\section{Retraction speed of a free edge in a liquid-metal sheet}

A liquid sheet of thickness $h$, density $\rho$ and surface tension $\sigma$ has a free edge. Surface tension pulls the edge into the sheet, and the liquid that the edge sweeps up gathers in a rim. The Taylor--Culick speed of this motion is
\begin{equation}
v=\sqrt{\frac{2\sigma}{\rho h}} .
\label{eq:v}
\end{equation}
The derivation below obtains $v$ from the momentum balance, follows the released surface energy, and extends the result to a circular hole. A numerical illustration closes the text.

\subsection{Premises and conventions}

The sheet lies in a plane, and $x$ is measured in that plane, perpendicular to the edge. At time $t=0$ the liquid is at rest and fills $x>0$. The edge then moves towards positive $x$. Mass, momentum, force and energy are counted per unit length of edge until the section on holes. The premises are as follows.

\begin{enumerate}
\item The density $\rho$ and the surface tension $\sigma$ are constant and uniform. No liquid evaporates.
\item The initial thickness $h$ is uniform up to a square end at $x=0$.
\item The edge is straight, and nothing varies along it.
\item The surrounding gas exerts a uniform pressure and no drag. Gravity and other body forces are absent.
\item At each time there is a position $s(t)$ beyond which the sheet is undisturbed: the liquid there is at rest, its faces are flat and its thickness is $h$.
\item The disturbed region reaches from the edge position $e(t)$ to $s(t)$. Its length $\ell=s-e$ grows more slowly than time, so that $\ell/t\to0$ as $t\to\infty$.
\end{enumerate}

The disturbed region contains the rim and any stretch of sheet that the rim has set in motion. Its shape and the viscosity of the liquid are left open.

\subsection{The force on the moving liquid}

Choose a fixed position $L$ so far inside the sheet that $L>s$ during the whole time considered. The system is the liquid with $x<L$, together with its surfaces. The liquid at $L$ is at rest, so no mass and no momentum cross the cut.

Three kinds of force could act on this system in the $x$ direction.

First, the part of the sheet beyond $L$ pulls on the system through the two faces. Each face transmits a force $\sigma$ per unit length, so together they give $2\sigma$ towards positive $x$.

Second, the liquid beyond $L$ presses on the cut. The faces are flat there, so the Young--Laplace law gives no pressure jump across them, and the liquid pressure equals the gas pressure. The liquid does not deform there either, so the viscous stress is zero.

Third, the gas presses on the free surface. The gas pressure on the free surface and the equal pressure on the cut together form a uniform pressure on a closed contour. Its resultant is zero.

The total momentum $p$ of the system therefore obeys
\begin{equation}
\frac{dp}{dt}=2\sigma .
\label{eq:force}
\end{equation}
The liquid starts from rest, and integration gives
\begin{equation}
p=2\sigma t .
\label{eq:p}
\end{equation}
Forces inside the liquid, viscous ones included, cancel in pairs and do not appear in this balance.

\subsection{From momentum to position}

The momentum is the rate of change of the first moment of mass,
\begin{equation}
G=\rho\int x\,dA ,\qquad \frac{dG}{dt}=p ,
\label{eq:G}
\end{equation}
where the integral covers the cross-section of the system. The second relation holds because each mass element contributes its mass times its velocity, and no element crosses the cut.

At the start, $G=\rho hL^2/2$. Integrating equation~\eqref{eq:p} then yields
\begin{equation}
G=\frac{\rho hL^2}{2}+\sigma t^2 .
\label{eq:Gt}
\end{equation}

The same quantity can be read from the present distribution of mass. The undisturbed part, from $s$ to $L$, has mass $\rho h(L-s)$. The total mass is $\rho hL$, so the disturbed region has mass
\begin{equation}
m=\rho hs .
\label{eq:m}
\end{equation}
Let $X$ be the centre of mass of the disturbed region. Adding the first moments of the two parts gives
\begin{equation}
G=\rho hsX+\frac{\rho h}{2}\left(L^2-s^2\right).
\label{eq:Gx}
\end{equation}
Equating \eqref{eq:Gt} and \eqref{eq:Gx} removes $L$:
\begin{equation}
sX-\frac{s^2}{2}=\frac{\sigma t^2}{\rho h}=\frac{v^2t^2}{2},
\label{eq:eqn}
\end{equation}
with $v$ as defined in equation~\eqref{eq:v}.

Now write $\delta=s-X$ for the distance from the centre of mass to the front of the disturbed region. Substituting $s=X+\delta$ on the left gives
\begin{equation}
(X+\delta)X-\frac{(X+\delta)^2}{2}=\frac{X^2-\delta^2}{2},
\end{equation}
and hence
\begin{equation}
X^2=v^2t^2+\delta^2 .
\label{eq:X}
\end{equation}
The left side of this relation also equals $(s-\delta)^2$, which gives a second form for later use:
\begin{equation}
s(s-2\delta)=v^2t^2 .
\label{eq:s}
\end{equation}

\subsection{The speed of the edge}

Equation~\eqref{eq:eqn} shows that $X$ is positive, because $s$ is positive. The positive root of equation~\eqref{eq:X} lies between two simple bounds:
\begin{equation}
vt\le X\le vt+\delta .
\end{equation}
The lower bound follows from $\delta^2\ge0$. The upper bound follows from $v^2t^2+\delta^2\le(vt+\delta)^2$.

A centre of mass lies within the extent of its body, so $0\le\delta\le\ell$ and $X-\ell\le e\le X$. Combining these inequalities gives
\begin{equation}
vt-\ell\le e\le vt+\ell .
\label{eq:bound}
\end{equation}
The edge is thus never farther from the position $vt$ than the length of the disturbed region. Division by $t$ and premise 6 lead to
\begin{equation}
\lim_{t\to\infty}\frac{e}{t}=v=\sqrt{\frac{2\sigma}{\rho h}} .
\label{eq:limit}
\end{equation}
If the edge settles to a steady speed, its mean speed tends to that same value. The steady speed is therefore $v$.

A short reading of the result follows from a rim that already moves steadily. In a time $dt$ it takes up the mass $\rho hv\,dt$ from rest and brings it to the speed $v$. This requires the momentum $\rho hv^2dt$. The force supplies $2\sigma\,dt$, and equality of the two gives equation~\eqref{eq:v} again.

\subsection{Approach to the steady speed}

A compact-rim model shows how the speed builds up. Its premises are that $\delta$ is negligible beside $X$, that the whole rim moves with the velocity $\dot X$, and that the rim at $t=0$ is at rest and already holds the liquid of a length $X_0$ of sheet. Here $X$ is counted so that the rim mass is $\rho hX$. The force balance is
\begin{equation}
\frac{d}{dt}\left(\rho hX\dot X\right)=2\sigma .
\label{eq:compact}
\end{equation}
Since $X\dot X$ is half the time derivative of $X^2$, two integrations give
\begin{equation}
X=\sqrt{X_0^2+v^2t^2},\qquad
\dot X=v\sqrt{1-\frac{X_0^2}{X^2}} .
\label{eq:transient}
\end{equation}
The second expression results from $\dot X=v^2t/X$ with $vt=\sqrt{X^2-X_0^2}$. The speed rises from zero towards $v$. When the rim has doubled its mass, $X=2X_0$, the speed is $\sqrt3/2$ times $v$.

\subsection{Where the surface energy goes}

Return to the general disturbed region. Seen in cross-section, the surface of the system is a line. Its initial length is $2L+h$: two faces and the square end. Later its length is $2(L-s)+P$, where $P$ is the length of the surface line around the disturbed region. The surface energy released is
\begin{equation}
E=\sigma\left(2s+h-P\right).
\label{eq:E}
\end{equation}
No other energy enters. The tension at $L$ acts on a surface at rest and does no work. The uniform gas pressure does no net work because the volume of the liquid is constant.

The kinetic energy of the disturbed region has two parts. One is that of the total mass moving with the mean velocity $p/m$. The other, $K'$, belongs to motion relative to that mean. From equations \eqref{eq:p} and \eqref{eq:m}, the first part is
\begin{equation}
K=\frac{p^2}{2m}=\frac{2\sigma^2t^2}{\rho hs}=\frac{\sigma v^2t^2}{s}=\sigma(s-2\delta),
\label{eq:K}
\end{equation}
where the last step uses equation~\eqref{eq:s}. The dissipated energy is what remains:
\begin{equation}
D=E-K-K'=\sigma\left(s+2\delta+h-P\right)-K' .
\label{eq:D}
\end{equation}

Compare this with $2\sigma s$, the energy of the two faces of the sheet that has been consumed:
\begin{equation}
\frac{D}{2\sigma s}=\frac12+\frac{\delta}{s}-\frac{P-h}{2s}-\frac{K'}{2\sigma s} .
\label{eq:fraction}
\end{equation}
The term $\delta/s$ vanishes at long times, because $\delta\le\ell$ and $s\ge X\ge vt$. Two further premises are needed for the rest: the surface line $P$ of the disturbed region grows more slowly than $s$, and so does the energy $K'$ of internal motion. Then
\begin{equation}
\frac{D}{2\sigma s}\to\frac12 ,\qquad \frac{K}{2\sigma s}\to\frac12 .
\label{eq:half}
\end{equation}
Half of the released surface energy is dissipated, and half becomes kinetic energy of the rim. The dissipation takes place within the disturbed region, because the liquid beyond $s$ does not deform.

\subsubsection{The same half, seen from the rim}

In a frame that moves with a steady rim, the sheet flows towards the rim at the speed $v$, and the rim is at rest. Consider a region that encloses the rim and cuts the sheet. The sheet carries the kinetic power $\rho hv^3/2$ and the surface power $2\sigma v$ into it. The tension at the cut pulls away from the rim while the material moves towards it, so the tension contributes the power $-2\sigma v$. The last two terms cancel, and the net input is
\begin{equation}
\frac{\rho hv^3}{2}=\sigma v .
\label{eq:power}
\end{equation}
With the storage in rim surface and internal motion left out, this power is dissipated. It is half of the rate $2\sigma v$ at which sheet surface energy is released. The process is a perfectly inelastic collision: the sheet liquid arrives with the speed $v$ relative to the rim and comes to rest in it.

Setting the kinetic energy equal to the whole released energy would mean $\rho hu^2/2=2\sigma$, or $u=\sqrt2\,v$. A steady rim with that speed would need twice the available force, since $\rho hu^2=4\sigma$. The momentum balance excludes it.

\subsubsection{A round rim of finite size}

Equation~\eqref{eq:fraction} also describes the way to the limit once a rim shape is chosen. Let the disturbed region be a disc of radius $a$ that touches the undisturbed sheet at $x=s$. Lengths of order $h$ at the joint and at the initial end are dropped beside $a$, and $K'$ is set to zero. Conservation of area and the geometry of the disc give
\begin{equation}
\pi a^2=hs,\qquad \delta=a,\qquad P=2\pi a,\qquad \ell=2a .
\label{eq:disc}
\end{equation}
The radius grows as $\sqrt s$, in accordance with premise 6. The dissipated fraction becomes
\begin{equation}
f=\frac{D}{2\sigma s}=\frac12-(\pi-1)\frac{a}{s}
=\frac12-(\pi-1)\sqrt{\frac{h}{\pi s}} .
\label{eq:f}
\end{equation}
The approach to one half goes with the inverse square root of the consumed length.

The mean speed of the edge follows in the same way. The edge is at $e=s-2a$, and equation~\eqref{eq:s} gives $vt=\sqrt{s(s-2a)}$. Hence
\begin{equation}
\frac{e}{vt}=\sqrt{1-\frac{2a}{s}} .
\label{eq:mean}
\end{equation}
The rim grows backwards from its centre as well as forwards, and the mean edge speed approaches $v$ from below.

\subsection{A circular hole}

Consider now a round hole whose rim has its centre line at the radius $R(t)$. The rim is thin compared with $R$, moves radially with the speed $\dot R$, and holds all the liquid that once filled the hole. Viscous stress along the rim is neglected, and the other premises are kept. Per radian of the circle, the rim mass is $\rho hR^2/2$.

The sheet pulls outwards on each radian of rim with the force $2\sigma R$. A curved rim has a second force, because it is under tension along its own length. For a round rim of radius $a$, the surface pulls across a cut with $2\pi a\sigma$. The excess pressure in a liquid cylinder is $\sigma/a$ by the Young--Laplace law, and it pushes with $\pi a^2\sigma/a=\pi a\sigma$. The net tension is
\begin{equation}
T=2\pi a\sigma-\pi a\sigma=\pi a\sigma .
\label{eq:T}
\end{equation}
On a short arc, the tensions at the two ends combine to an inward force $T$ per radian. The radial momentum balance is
\begin{equation}
\frac{d}{dt}\left(\frac{\rho hR^2\dot R}{2}\right)=2\sigma R-\pi a\sigma .
\label{eq:hole}
\end{equation}

The rim volume equals the volume of the removed sheet, $2\pi R\,\pi a^2=\pi R^2h$, so $a=\sqrt{hR/(2\pi)}$. The ratio of the inward to the outward force is
\begin{equation}
\varepsilon=\frac{\pi a}{2R}=\sqrt{\frac{\pi h}{8R}} .
\label{eq:eps}
\end{equation}
It vanishes as the hole grows. Division of equation~\eqref{eq:hole} by $\rho h/2$ gives
\begin{equation}
\frac{d}{dt}\left(R^2\dot R\right)=2v^2R\,(1-\varepsilon).
\end{equation}
Multiply by $2R^2\dot R$ and use $R$ in place of $t$ as the variable:
\begin{equation}
\frac{d}{dR}\left(R^2\dot R\right)^2=4v^2R^3(1-\varepsilon).
\label{eq:holeR}
\end{equation}
As $\varepsilon\to0$, the right side approaches the derivative of $v^2R^4$. The ratio of $(R^2\dot R)^2$ to $R^4$ then tends to $v^2$, and
\begin{equation}
\dot R\to v=\sqrt{\frac{2\sigma}{\rho h}} .
\end{equation}
A large hole opens at the speed of a straight edge. Its longer rim must accelerate more liquid, and the pulling force grows in the same proportion.

With $\varepsilon$ set to zero and a rim that starts from rest at the radius $R_0$, equation~\eqref{eq:holeR} integrates to
\begin{equation}
\dot R=v\sqrt{1-\left(\frac{R_0}{R}\right)^4} .
\label{eq:holespeed}
\end{equation}
At twice the initial radius the speed is $\sqrt{15}/4$ times $v$.

The energy is shared as before. The rim has the kinetic energy $\pi R^2\rho hv^2/2=\pi R^2\sigma$, which is half of the energy $2\pi R^2\sigma$ of the two removed faces.

\subsection{Thickness from a measured speed}

Solving equation~\eqref{eq:v} for the thickness gives
\begin{equation}
h=\frac{2\sigma}{\rho v^2},\qquad
\frac{dh}{h}=\frac{d\sigma}{\sigma}-\frac{d\rho}{\rho}-2\,\frac{dv}{v} .
\end{equation}
A small relative error in the speed enters the thickness doubled and with the opposite sign. A sheet of one quarter of the thickness retracts twice as fast.

\subsection{Numerical illustration: a sheet of 200-nanometre class}

The setting is an indium sheet of thickness $h=$ 200 nm. It is represented by a model liquid with an assumed density of 7000 kg/m$^3$ and an assumed surface tension of 0.55 N/m. The results belong to this model liquid. Equation~\eqref{eq:v} gives
\begin{equation}
v=\sqrt{\frac{2\sigma}{\rho h}}=\text{28.0 m/s}.
\end{equation}

Let the straight edge consume the length $s=$ 20000 nm of sheet. For the round rim, equation~\eqref{eq:disc} gives a radius $a$ of 1130 nm. The time follows from equation~\eqref{eq:s}:
\begin{equation}
t=\frac{\sqrt{s(s-2a)}}{v}=\text{672 ns}.
\end{equation}
Up to this time the mean speed of the edge is 0.942 times $v$, by equation~\eqref{eq:mean}. The dissipated fraction from equation~\eqref{eq:f} is 0.38, which is still below one half because part of the released energy is stored in the surface of the rim.

The consumed length $s$ is varied in the plot, which shows the mean edge speed relative to $v$ and the dissipated fraction $f$ for the round rim, with the thickness held at $h=$ 200 nm. Both curves rise towards their long-time limits, marked by the horizontal lines. The dissipated fraction lags behind, staying farther below its limit than the mean speed does.

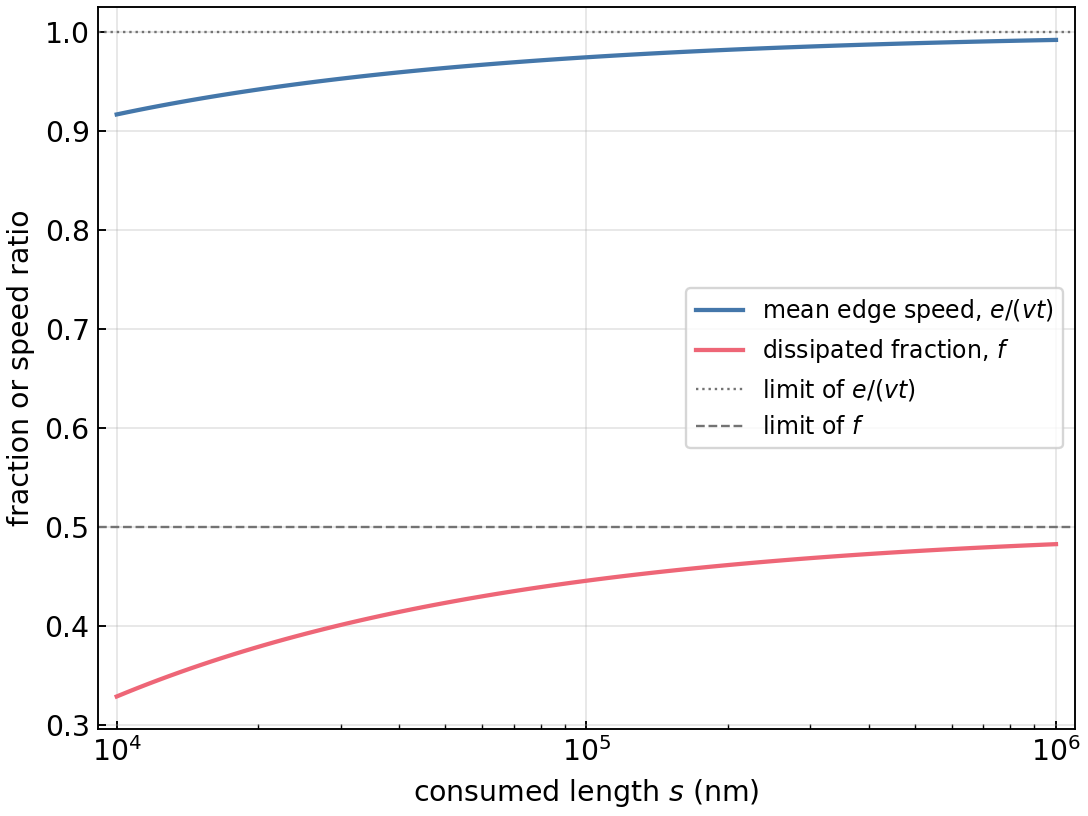

For a circular hole whose radius $R$ equals the same length, equation~\eqref{eq:eps} gives $\varepsilon=$ 0.063. This is the fraction of the outward pull that the tension along the rim cancels at that radius.